Dear colleague,

A discharge with differential resistance −r and effective inductance L_d, fed through a ballast R and shunted by a capacitance C, is linearly stable if R > r and C < L_d/(rR). These limits rest on the assumption that the negative resistance follows the current without delay. Let me give it a response time τ and derive the limits again. The ballast limit will stay where it is, and the capacitance limit will rise, to first order by τ/R. We shall then put in the values for your subnormal argon glow, r = 50 kΩ and R = 200 kΩ.

Take a source of constant voltage V_s, a purely resistive ballast and a constant capacitance C that includes the leads and the electrode gap. With V the voltage across the discharge and I its conduction current, Kirchhoff's current law gives

C dV/dt = (V_s − V)/R − I.   (1)

We model the discharge by two lumped equations,

dI/dt = g(V, X) I,   τ dX/dt = I − X.   (2)

Here g is the net growth rate of the current. The variable X stands for the internal state through which the current eases its own growth. It is expressed as the steady current that would maintain that state, and it relaxes towards the actual current in the time τ. We take both partial derivatives of g at the operating point, g_V and g_X, to be positive.

A steady discharge at voltage V₀ and current I₀ > 0 has X = I₀ and g(V₀, I₀) = 0. Differentiating the last equation along the static characteristic gives

dV₀/dI₀ = −g_X/g_V = −r,

which defines r > 0. The time τ has dropped out, so your static current–voltage curve carries no information about it. Whenever we change R below, V_s is understood to be readjusted so that the operating point stays the same.

Let v, i and x be small departures of V, I and X from their steady values. To first order in them, (1) and (2) become

C dv/dt = −v/R − i,
v = L_d di/dt − r x,
τ dx/dt = i − x,   (3)

with L_d = 1/(I₀ g_V). The inductance expresses the fact that a change of voltage sets the rate of change of the current. For perturbations proportional to exp(st), the last two equations give the impedance of the discharge,

Z(s) = v/i = sL_d − r/(1 + sτ),   (4)

and the first equation requires that it cancel the impedance of R and C in parallel:

Z(s) + R/(1 + sRC) = 0.   (5)

We call the discharge stable when every mode has Re s < 0. Define the time t₀ = L_d/r, the capacitance C₀ = L_d/(rR) and the pure numbers

p = s t₀,   ρ = R/r,   y = RC/t₀ = C/C₀,   ε = τ/t₀.

Dividing (5) by r and clearing the denominators, we obtain the characteristic equation of (3),

yε p³ + (y + ε) p² + (1 + ρε − y) p + (ρ − 1) = 0.   (6)

The assumption enters at a single step: the third line of (3) is replaced by x = i, which amounts to setting τ = 0. The impedance becomes sL_d − r, and (6) drops to the quadratic

y p² + (1 − y) p + (ρ − 1) = 0.   (7)

Both roots of a real quadratic with a positive leading coefficient lie in the left half-plane if and only if the other two coefficients are positive. That means ρ > 1 and y < 1, which are the limits R > r and C < C₀. With adequate ballast, ρ > 1, the roots at y = 1 are imaginary, with angular frequency

ω₀ = √(ρ − 1)/t₀.

For 1 < y < (√ρ + √(ρ − 1))² the discriminant of (7) is negative, and the perturbation is an oscillation whose amplitude grows at the rate (y − 1)/(2y t₀). For still larger y both roots are real and positive, and the perturbation grows without oscillating.

Now keep τ > 0. Write (6) as a₃p³ + a₂p² + a₁p + a₀ = 0, where a₃ and a₂ are positive. By the Routh–Hurwitz theorem, all three roots lie in the left half-plane if and only if a₀ > 0 and a₂a₁ > a₃a₀. The first condition is again R > r. If R < r, the cubic is negative at p = 0 and positive at large p, so it has a positive real root whatever C and τ may be. A lag therefore cannot make up for too little ballast, and from here on we take ρ > 1.

In the second condition the terms containing the product yε cancel:

a₂a₁ − a₃a₀ = (y + ε)(1 + ρε − y) − yε(ρ − 1) = y + ε + ρε² − y² > 0.   (8)

As a function of y, this expression is positive at y = 0 and has one positive zero. The discharge is thus stable for C < C_c = y_c C₀, where

y_c = [1 + √(1 + 4ε + 4ρε²)]/2.   (9)

At y = y_c we have a₁ = a₃a₀/a₂, and the cubic factors into (a₂p² + a₀)(1 + a₃p/a₂). One root is real and negative. The other two are imaginary, with angular frequency

ω_c = √[(ρ − 1)/(y_c + ε)]/t₀.   (10)

For y > y_c the first column of the Routh array, a₃, a₂, (a₂a₁ − a₃a₀)/a₂, a₀, changes sign twice, so two roots lie in the right half-plane. By continuity they form a complex pair just above the threshold. Too much capacitance still sets off a growing oscillation, although the ballast is adequate.

To extract the first correction, put y_c = 1 + ε + δ into y_c² − y_c = ε + ρε². This leaves

δ (1 + 2ε + δ) = (ρ − 1) ε².   (11)

Because ρ > 1, the radicand in (9) exceeds (1 + 2ε)², so δ is positive. Equation (11) then shows that δ < (ρ − 1)ε², and that δ/ε² tends to ρ − 1 as ε tends to zero. Since εC₀ = τ/R, the capacitance limit is

C_c = L_d/(rR) + τ/R + δC₀,   0 < δ < (ρ − 1)ε².   (12)

The first correction is the term τ/R. It contains neither r nor L_d, and it says that the largest permitted time constant RC is lengthened by the lag itself. Its size relative to C₀ is ε = rτ/L_d. Inserting y_c ≈ 1 + ε in (10) gives ω_c ≈ ω₀(1 − ε), so to first order the onset frequency falls by the same fraction by which the capacitance limit rises.

We can also bracket the whole shift without taking ε small. The radicand in (9) is less than (1 + 2ε√ρ)², the difference being 4ε(√ρ − 1). Hence 1 + ε < y_c < 1 + ε√ρ, or

τ/R < C_c − C₀ < τ/√(rR).   (13)

This holds for every positive lag and every positive L_d.

The sign of the correction can be read from the impedance. Put s = jω in (4), with j² = −1:

Re Z = −r/(1 + ω²τ²),
Im Z = ω [L_d + rτ/(1 + ω²τ²)].   (14)

A delayed negative resistance adds a positive inductance at first order in τ, and it loses some of its strength at second order. Both changes raise the ratio of inductance to negative resistance that sets the capacitance limit.

Equation (14) also means that the correction you should apply depends on how you obtain the inductance. The ratio Im Z/ω tends to L_d at high frequency and to

L_lf = L_d + rτ

at low frequency. If you use the high-frequency value, the first correction is τ/R, as in (12). If you use the low-frequency value, you have already included that term, because L_lf/(rR) = C₀ + τ/R, and you must not add it again. The limit C_c then exceeds your estimate by the fraction δ/(1 + ε), whose leading term is (ρ − 1)ε² = (ω₀τ)². With either value, the simple formula gives a capacitance below C_c and so errs on the side of stability.

If your capacitance is fixed and the ballast is what you adjust, multiply (8) by L_d²/r to get

L_d (τ + RC) + Rτ² − rR²C² > 0.   (15)

The left side is a concave quadratic in R and is positive at R = 0. The stable ballasts therefore fill the window r < R < R_max, where

R_max = [L_d C + τ² + √((L_d C + τ²)² + 4rC²L_d τ)]/(2rC²).   (16)

For τ = 0 this reduces to L_d/(rC). The window is open if and only if (15) holds at R = r, where its left side factors into (τ + rC)(L_d + rτ − r²C). A stabilising ballast thus exists if and only if C < L_lf/r². The lag enters this limit through the low-frequency inductance, with no further term.

Now for the size of these effects in your setting, where ρ = 4. Let me assume an inductance L_d = 1 H and a lag τ = 2 µs. These are round parameters of the model, and the figures that depend on them describe the model and are not measured properties of an argon glow. They give t₀ = 20 µs and ε = 0.100.

Without the lag, the capacitance limit is C₀ = 100.0 pF and the onset frequency is ω₀/(2π) = 13.8 kHz. The first correction adds τ/R = 10.0 pF, or 10.0 percent. The full expression (9) gives C_c = 112.4 pF, a rise of 12.4 percent, of which the first-order term supplies the fraction 0.80. The remainder δC₀ is 2.45 pF, below the bound of 3.00 pF from (12). The onset frequency (10) falls to 12.5 kHz, against 12.4 kHz from the first-order formula. The low-frequency inductance is L_lf = 1.10 H, and C_c lies 2.2 percent above the limit that you would calculate from it.

Since τ is assumed, the following table varies it at the same r, R and L_d. The third and fifth columns are the bounds (13), and the third is also the first-order result.

τ (µs) | ε | C₀ + τ/R (pF) | C_c (pF) | C₀ + τ/√(rR) (pF)
0.5 | 0.025 | 102.5 | 102.7 | 105.0
2 | 0.100 | 110.0 | 112.4 | 120.0
5 | 0.250 | 125.0 | 136.6 | 150.0
20 | 1.000 | 200.0 | 279.1 | 300.0

Independently of the assumed inductance, your two resistances put the shift between 5.0 pF and 10.0 pF for each microsecond of lag.

The capacitance limit C_c is plotted against the lag at r = 50 kΩ, R = 200 kΩ and the assumed L_d = 1 H; the discharge is stable below the curve. The curve leaves C₀ = 100 pF along the first-order line C₀ + τ/R and then bends upwards, always staying between the two straight bounds (13). At the assumed τ = 2 µs it lies only 2.45 pF above the first-order line, but for longer lags that line increasingly underestimates the capacitance you can allow.

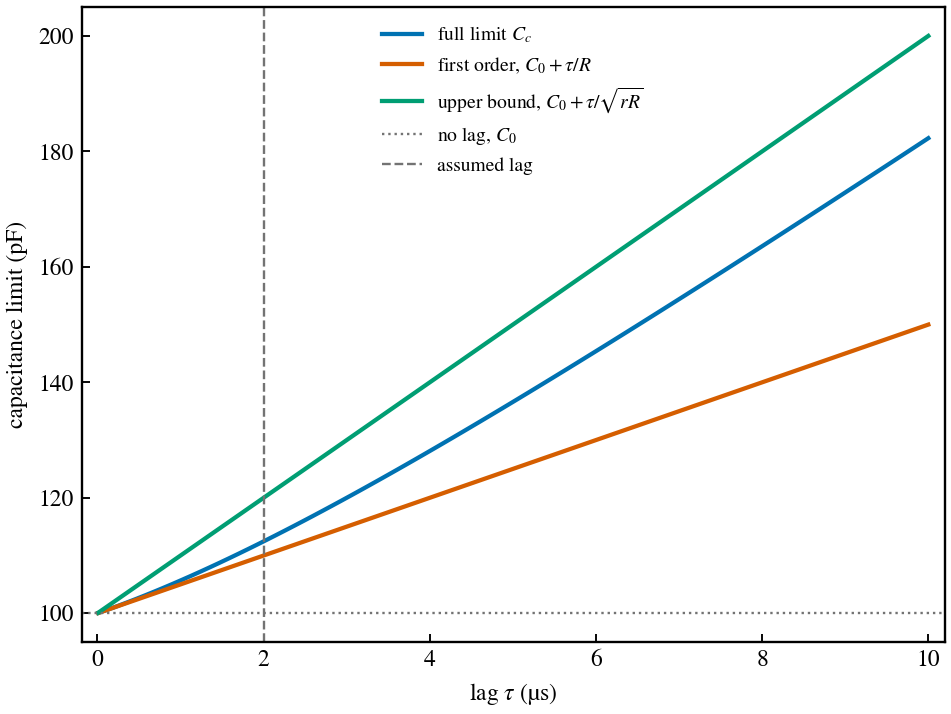

The correction can reverse a prediction of stability. Suppose that your total capacitance is 105 pF, which lies between C₀ and C_c. The quadratic (7) predicts an oscillation that grows by a factor e in 0.84 ms. The cubic (6), with the assumed lag of 2 µs, gives one that decays by a factor e in 0.61 ms. In terms of the ballast, the lag moves R_max from 190 kΩ, below your value, to 215 kΩ, above it. The capacitance beyond which no ballast gives stability moves from 400 pF to 440 pF.

You can replace both assumed parameters by values of your own if you raise C until the oscillation starts and record C_c and ω_c. At that point (5) holds with s = jω_c. Its real part, with (14), reads R/(1 + ω_c²R²C_c²) = r/(1 + ω_c²τ²), which rearranges to

(ω_c R C_c)² = ρ − 1 + ρ ω_c²τ².   (17)

The inductance does not appear here, so (17) tests the assumption directly: an instantaneous negative resistance requires ω_c R C_c = √(ρ − 1) = 1.732, and a lag makes the product larger. The assumed parameters give 1.760. The excess, 1.6 percent, is of second order in τ, and you would need the ratio of ω_c R C_c to √(ρ − 1) to better than that to distinguish this lag from none. Solving (17) for τ and then (10) for L_d gives

τ = √{[1 + (ω_c R C_c)²]/ρ − 1}/ω_c,
L_d = (R − r)/[ω_c² (R C_c + τ)].   (18)

For small perturbations of a discharge that obeys (2), with one relaxation time, a resistive ballast and a constant capacitance, the static slope r, the ballast R and the two threshold readings thus determine both the lag and the inductance.